\section*{Small strain in the compatibility condition for ferroelastic walls}

\subsection*{Statement and conventions}

Two domains grow from one parent crystal. Each is homogeneous. The wall between them is a plane of zero thickness, and the displacement is continuous across it. Positions $\mathbf x$ and wall normals $\mathbf n$ refer to the parent, unless a normal is called deformed.

Domain $i=1,2$ has the spontaneous stretch
\begin{equation}
U_i=I+e_i,\qquad U_i=U_i^{T},\qquad U_i>0 .
\end{equation}
Stress-free means that each deformation gradient is $F_i=R_iU_i$, with $R_i$ a rotation. Define
\begin{equation}
D=e_1-e_2,\qquad M=\tfrac12(e_1+e_2).
\end{equation}

\textbf{Small-strain result.} Let $D\neq0$ and $\mathrm{tr}\,D=0$. A stress-free planar wall exists if and only if $\det D=0$. There are then two permissible orientations, and they are perpendicular.

\textbf{Assumption examined.} Strains and rotations are infinitesimal. The notes find what happens to the existence condition and to the right angle when they are finite.

\subsection*{Where the assumption enters}

A vector $\mathbf x$ in the wall must acquire the same length from both sides. Since $F_i^TF_i=(I+e_i)^2$,
\begin{equation}
|F_i\mathbf x|^2=|\mathbf x|^2+2\,\mathbf x\cdot e_i\mathbf x+|e_i\mathbf x|^2 .
\label{length}
\end{equation}

\emph{First entry.} Small strain drops $|e_i\mathbf x|^2$. Equal lengths then require
\begin{equation}
\mathbf x\cdot D\,\mathbf x=0\quad\text{for all }\mathbf x\perp\mathbf n .
\label{lin}
\end{equation}
In a basis whose third vector is $\mathbf n$, the upper left $2\times2$ block of $D$ vanishes, so $\det D=0$.

Conversely, $\mathrm{tr}\,D=\det D=0$ with $D\ne0$ gives eigenvalues $\lambda,0,-\lambda$ with $\lambda>0$. Call the unit eigenvectors $\mathbf u_+,\mathbf u_0,\mathbf u_-$ and set
\begin{equation}
\mathbf n_\pm=\frac{\mathbf u_+\pm\mathbf u_-}{\sqrt2},\qquad
\mathbf x\cdot D\,\mathbf x=2\lambda(\mathbf n_+\cdot\mathbf x)(\mathbf n_-\cdot\mathbf x).
\end{equation}
The form vanishes on two planes, with normals $\mathbf n_+$ and $\mathbf n_-$, and $\mathbf n_+\cdot\mathbf n_-=0$.

Write $F_i=I+H_i$. To first order $e_i$ is the symmetric part of $H_i$, and the wall $\mathbf n_+$ is realised by adding a rotation jump to $D$:
\begin{equation}
H_1-H_2=D+\lambda(\mathbf n_-\otimes\mathbf n_+-\mathbf n_+\otimes\mathbf n_-)
=2\lambda\,\mathbf n_-\otimes\mathbf n_+ .
\end{equation}
This jump annihilates every vector in the wall. Exchanging $\mathbf n_+$ and $\mathbf n_-$ realises the other wall, with the opposite rotation.

\emph{Second entry.} The right angle is an angle between planes of the parent. A plane with parent normal $\mathbf n$ has deformed normal along $F_i^{-T}\mathbf n$. Small strain replaces this vector by $\mathbf n$.

The two entries have different consequences, so they are treated separately.

\subsection*{Finite strain: the existence condition}

Keep all terms. Since $F_i^TF_i=U_i^2$, equal lengths require
\begin{equation}
\mathbf x\cdot G\,\mathbf x=0\quad\text{for all }\mathbf x\perp\mathbf n,\qquad G=U_1^2-U_2^2 .
\label{fin}
\end{equation}
This is also sufficient. A quadratic form that vanishes on a plane has a vanishing bilinear form there, so $U_1$ and $U_2$ give equal lengths and equal angles in the plane. A rotation therefore brings one image of the plane onto the other, vector by vector.

Insert $e_1=M+\tfrac12D$ and $e_2=M-\tfrac12D$:
\begin{equation}
G=2D+MD+DM .
\label{G}
\end{equation}

Take the variants to be related by a rotation $Q$ of the parent point group, $U_2=QU_1Q^T$. Then $\mathrm{tr}\,U_1^2=\mathrm{tr}\,U_2^2$, so $\mathrm{tr}\,G=0$. Since $\mathrm{tr}\,D=0$ too, (\ref{G}) gives $\mathrm{tr}(MD)=0$.

Suppose $\det D=0$ and write $m_{ab}=\mathbf u_a\cdot M\mathbf u_b$. Then $\mathrm{tr}(MD)=\lambda(m_{++}-m_{--})=0$, hence
\begin{equation}
m_{++}=m_{--}\equiv m .
\label{mm}
\end{equation}
In the order $+,0,-$,
\begin{equation}
G=\lambda\begin{pmatrix}2(1+m)&m_{+0}&0\\ m_{+0}&0&-m_{-0}\\ 0&-m_{-0}&-2(1+m)\end{pmatrix},
\end{equation}
\begin{equation}
\det G=2\lambda^3(1+m)\left(m_{+0}^2-m_{-0}^2\right).
\label{det}
\end{equation}

The rotation $Q$ also gives $\mathrm{tr}\,e_1^3=\mathrm{tr}\,e_2^3$, that is,
\begin{equation}
3\,\mathrm{tr}(M^2D)+\tfrac14\,\mathrm{tr}\,D^3=0 .
\end{equation}
The eigenvalues $\lambda,0,-\lambda$ make $\mathrm{tr}\,D^3=0$. With (\ref{mm}) this leaves
\begin{equation}
\mathrm{tr}(M^2D)=\lambda\left(m_{+0}^2-m_{-0}^2\right)=0 ,
\end{equation}
so $\det G=0$ by (\ref{det}). Moreover $G\neq0$, because $U_1^2=U_2^2$ would give $U_1=U_2$ and $D=0$. With $\mathrm{tr}\,G=\det G=0$, the argument used for $D$ applies to $G$ and gives two compatible planes. Symmetry-related variants with $\det D=0$ thus have both walls at any finite strain.

\textbf{Twofold pairs.} Let $Q$ be a half turn. It exchanges $U_1$ and $U_2$, so $QDQ^T=-D$ and $\det D=-\det D=0$. Such a pair therefore has both walls.

\subsection*{Finite strain: the right angle}

Keep symmetry-related variants with $\det D=0$. Because $\mathrm{tr}\,G=\det G=0$, the two parent normals, now called $\hat{\mathbf n}_\pm$, remain perpendicular at finite strain. Let all strains scale with one small factor $\epsilon$. The normals $\hat{\mathbf n}_\pm$ differ from $\mathbf n_\pm$ by $O(\epsilon)$: the off-diagonal elements of $G$ are $O(\epsilon^2)$ and the splittings of its eigenvalues are $O(\epsilon)$.

The crystal shows the deformed planes. Measured within domain 1, the angle $\Theta_1$ between their normals obeys
\begin{equation}
\cos\Theta_1=\frac{\hat{\mathbf n}_+\cdot U_1^{-2}\hat{\mathbf n}_-}
{|U_1^{-1}\hat{\mathbf n}_+|\,|U_1^{-1}\hat{\mathbf n}_-|} .
\label{cos}
\end{equation}
The rotation $R_1$ has cancelled. Expand $U_1^{-2}=I-2e_1+O(\epsilon^2)$ and use $\hat{\mathbf n}_+\cdot\hat{\mathbf n}_-=0$:
\begin{equation}
\cos\Theta_1=-2\,\mathbf n_+\cdot M\mathbf n_--\mathbf n_+\cdot D\,\mathbf n_-+O(\epsilon^2).
\end{equation}
The first product is $\tfrac12(m_{++}-m_{--})=0$ by (\ref{mm}). The second is $\lambda$. For domain 2 the sign of $D$ is reversed. Hence
\begin{equation}
\boxed{\;\Theta_1=\frac{\pi}{2}+\lambda+O(\epsilon^2),\qquad
\Theta_2=\frac{\pi}{2}-\lambda+O(\epsilon^2)\;}
\label{main}
\end{equation}

The first correction to the right angle is the positive eigenvalue of $D$, in radians. It is linear in the strain, and its sign depends on the domain in which the angle is measured.

\subsection*{The obtuse-angle pair of rhombohedral BiFeO$_3$}

Take a model of this domain pair with a cubic parent and polarisations of equal magnitude $P$ along
\begin{equation}
\mathbf p_1=\frac{[1\,1\,1]}{\sqrt3},\qquad \mathbf p_2=\frac{[1\,\bar1\,\bar1]}{\sqrt3}.
\end{equation}
Their angle is $\arccos(-1/3)$, or 109$^\circ$. The stretches are
\begin{equation}
U_1=\begin{pmatrix}1+e_0&s&s\\ s&1+e_0&s\\ s&s&1+e_0\end{pmatrix},\qquad
U_2=QU_1Q,
\end{equation}
with $Q=\mathrm{diag}(1,-1,-1)$, a half turn about $[1\,0\,0]$. The assumed model strains are $s=$ 0.005 and $e_0=$ 0.002. All sizes below belong to this model.

Use the orthonormal frame
\begin{equation}
\mathbf x=[1\,0\,0],\qquad \mathbf y=\frac{[0\,1\,1]}{\sqrt2},\qquad \mathbf z=\frac{[0\,1\,\bar1]}{\sqrt2}.
\end{equation}
Then
\begin{equation}
D=2\sqrt2\,s\,(\mathbf x\otimes\mathbf y+\mathbf y\otimes\mathbf x),\qquad \lambda=2\sqrt2\,s,
\end{equation}
\begin{equation}
G=2\sqrt2\,s\,(2+2e_0+s)(\mathbf x\otimes\mathbf y+\mathbf y\otimes\mathbf x).
\end{equation}
$G$ is a positive multiple of $D$. The permissible parent planes are therefore $(1\,0\,0)$ and $(0\,1\,1)$ in both treatments, and the whole correction lies in the deformed angle.

\textbf{Closed form.} The vector $\mathbf z$ is an eigenvector of both stretches, with the same eigenvalue $1+e_0-s$. In the $\mathbf x,\mathbf y$ plane
\begin{equation}
U_{1,2}=\begin{pmatrix}p&\pm q\\ \pm q&r\end{pmatrix},\quad
p=1+e_0,\quad q=\sqrt2\,s,\quad r=1+e_0+s .
\end{equation}
In domain 1, $\mathbf x$ turns towards $\mathbf y$ by $\arctan(q/p)$, and $\mathbf y$ turns towards $\mathbf x$ by $\arctan(q/r)$. The angle between them shrinks to $\pi/2-\delta$, with
\begin{equation}
\delta=\arctan\frac qp+\arctan\frac qr .
\label{delta}
\end{equation}
The angle between the deformed normals is the supplement, $\Theta_1=\pi/2+\delta$. Expansion in $s$ gives
\begin{equation}
\delta=\frac{2\sqrt2\,s}{1+e_0}-\frac{\sqrt2\,s^2}{(1+e_0)^2}+O(s^3),
\end{equation}
whose leading part at small $e_0$ is $\lambda$, as (\ref{main}) demands.

The reduction of $\delta$ to its leading part $\lambda$ is shown by plotting the closed forms $\Theta_1=\pi/2+\delta$ and $\Theta_2=\pi/2-\delta$ against $s$ at fixed $e_0=$ 0.002, together with the first-order lines $\pi/2\pm\lambda$. The two angles leave the right angle in opposite directions, along these lines at first. The range of $s$ runs far beyond the model value 0.005, so that the closed forms can be seen to fall short of the first-order departure from the right angle.

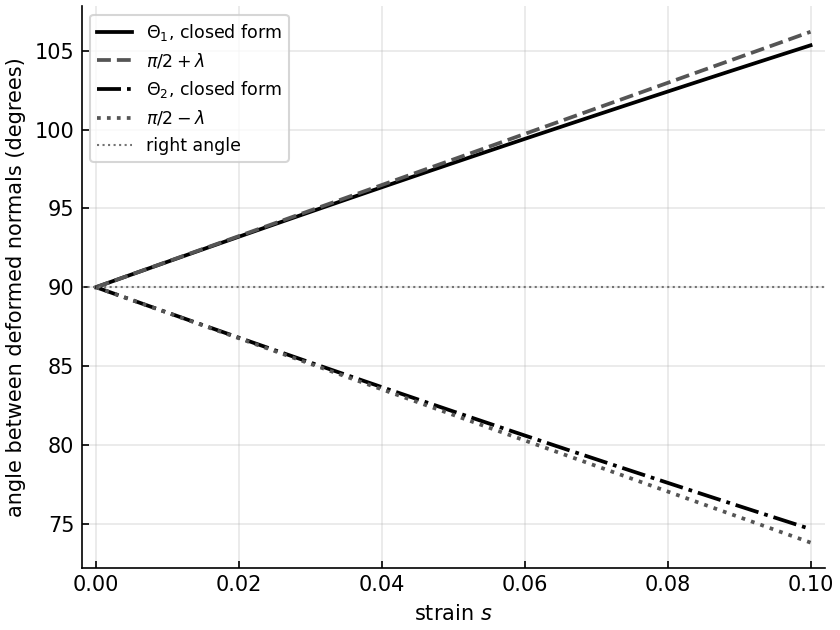

\textbf{In terms of the cell angle.} Let $c$ be the cosine of the angle between two deformed cube edges of domain 1. The elements of $U_1^2$ give
\begin{equation}
c=\frac{s(2+2e_0+s)}{(1+e_0)^2+2s^2},\qquad
\sin\delta=\frac{\sqrt2\,c}{\sqrt{1+c}} .
\end{equation}
The second relation contains no $e_0$, so the cell angle alone fixes $\delta$.

\textbf{Size.} The cell angle $\arccos c$ is 89.427$^\circ$. The first correction is $\lambda=$ 0.810$^\circ$, and the closed form gives $\delta=$ 0.807$^\circ$. The first correction exceeds the closed form by 0.45 percent of $\delta$. In domain 1 the normals enclose 90.81$^\circ$, in domain 2 89.19$^\circ$.

Halving and doubling the assumed $s$ at fixed $e_0$ gives:

\begin{center}
\begin{tabular}{ccc}
$s$ & $\lambda$ (degrees) & $\delta$ (degrees)\\ \hline
0.00250 & 0.405 & 0.404\\
0.005 & 0.810 & 0.807\\
0.0100 & 1.62 & 1.61
\end{tabular}
\end{center}

As a length: let domain 1 be bounded by a $(1\,0\,0)$ wall and, elsewhere, by a $(0\,1\,1)$ wall. Along a stretch $L=$ 100 nm of the second wall, taken perpendicular to $\mathbf z$, the wall departs from the perpendicular to the first by
\begin{equation}
L\sin\delta=\text{1.41 nm}.
\end{equation}

\subsection*{Consequence: the two walls cannot cross stress-free}

Each wall needs its own relative rotation of the lattices. On the $(1\,0\,0)$ wall the shared vector $\mathbf y$ becomes $(q,r)$ in domain 1 and $(-q,r)$ in domain 2. On the $(0\,1\,1)$ wall the shared vector $\mathbf x$ becomes $(p,q)$ and $(p,-q)$. The rotations that carry the first image onto the second are
\begin{equation}
\varphi_{100}=+2\arctan\frac qr,\qquad \varphi_{011}=-2\arctan\frac qp ,
\end{equation}
counted from $\mathbf x$ towards $\mathbf y$. Their values are 0.805$^\circ$ and −0.809$^\circ$. They differ by
\begin{equation}
\varphi_{100}-\varphi_{011}=2\delta .
\end{equation}
No single relative rotation serves both walls.

Now let the walls cross along $\mathbf z$. Put domain 1 in the two quadrants where the $\mathbf x$ and $\mathbf y$ coordinates have equal signs, and domain 2 in the other two. Each of the four wedges closes to $\pi/2-\delta$, since the sign of $q$ and the sign of one edge vector change together. The sum is
\begin{equation}
4\left(\frac\pi2-\delta\right)=2\pi-4\delta .
\end{equation}
The missing angle $4\delta$ is 3.23$^\circ$. Exchanging the domains turns the gap into an equal overlap. Four wedges in their spontaneous states therefore do not fill the space around the line, and continuity there requires strain beyond the spontaneous one.

A single corner has half this defect. A domain 1 wedge of angle $\pi/2-\delta$ replaces a wedge that has angle $\pi/2+\delta$ in domain 2, which leaves a gap of $2\delta$.

\subsection*{Does the correction change the charge of the walls?}

The bound sheet charge is $\sigma=(\mathbf P_1-\mathbf P_2)\cdot\mathbf n'$, with $\mathbf n'$ the deformed unit normal from domain 1 to domain 2. Each polarisation turns with its lattice, so
\begin{equation}
\mathbf P_i\cdot\mathbf n'=P\,\frac{\mathbf p_i\cdot U_i^{-1}\mathbf n}{|U_i^{-1}\mathbf n|}
=\frac{P}{\mu}\,\frac{\mathbf p_i\cdot\mathbf n}{|U_i^{-1}\mathbf n|},\qquad \mu=1+e_0+2s ,
\end{equation}
because $\mathbf p_i$ is an eigenvector of $U_i$ with eigenvalue $\mu$. The half turn $Q$ makes $|U_i^{-1}\mathbf n|$ equal in both domains for $\mathbf n=\mathbf x$ and for $\mathbf n=\mathbf y$.

\begin{itemize}
\item $(1\,0\,0)$: $\mathbf p_1\cdot\mathbf x=\mathbf p_2\cdot\mathbf x$, so $\sigma=0$ at finite strain too.
\item $(0\,1\,1)$: $\mathbf p_1\cdot\mathbf y=-\mathbf p_2\cdot\mathbf y=\sqrt{2/3}$, so
\begin{equation}
\sigma=2\sqrt{\tfrac23}\,P\sqrt{1-c}\,.
\end{equation}
\end{itemize}
Finite strain lowers the magnitude of the second charge by the factor $\sqrt{1-c}$, here 0.9950. The neutral wall remains neutral.

\subsection*{Summary}

\begin{itemize}
\item Small strain enters twice: in the length condition, and in the identification of deformed normals with parent normals.
\item For symmetry-related variants with $\det D=0$, the length condition is met on two perpendicular parent planes at any finite strain.
\item The right angle between the deformed walls changes at first order, by $+\lambda$ in one domain and $-\lambda$ in the other.
\item In the model of the BiFeO$_3$ pair, $\lambda=2\sqrt2\,s$, the parent planes stay $(1\,0\,0)$ and $(0\,1\,1)$, and the deformed walls miss the right angle by 0.807$^\circ$.
\end{itemize}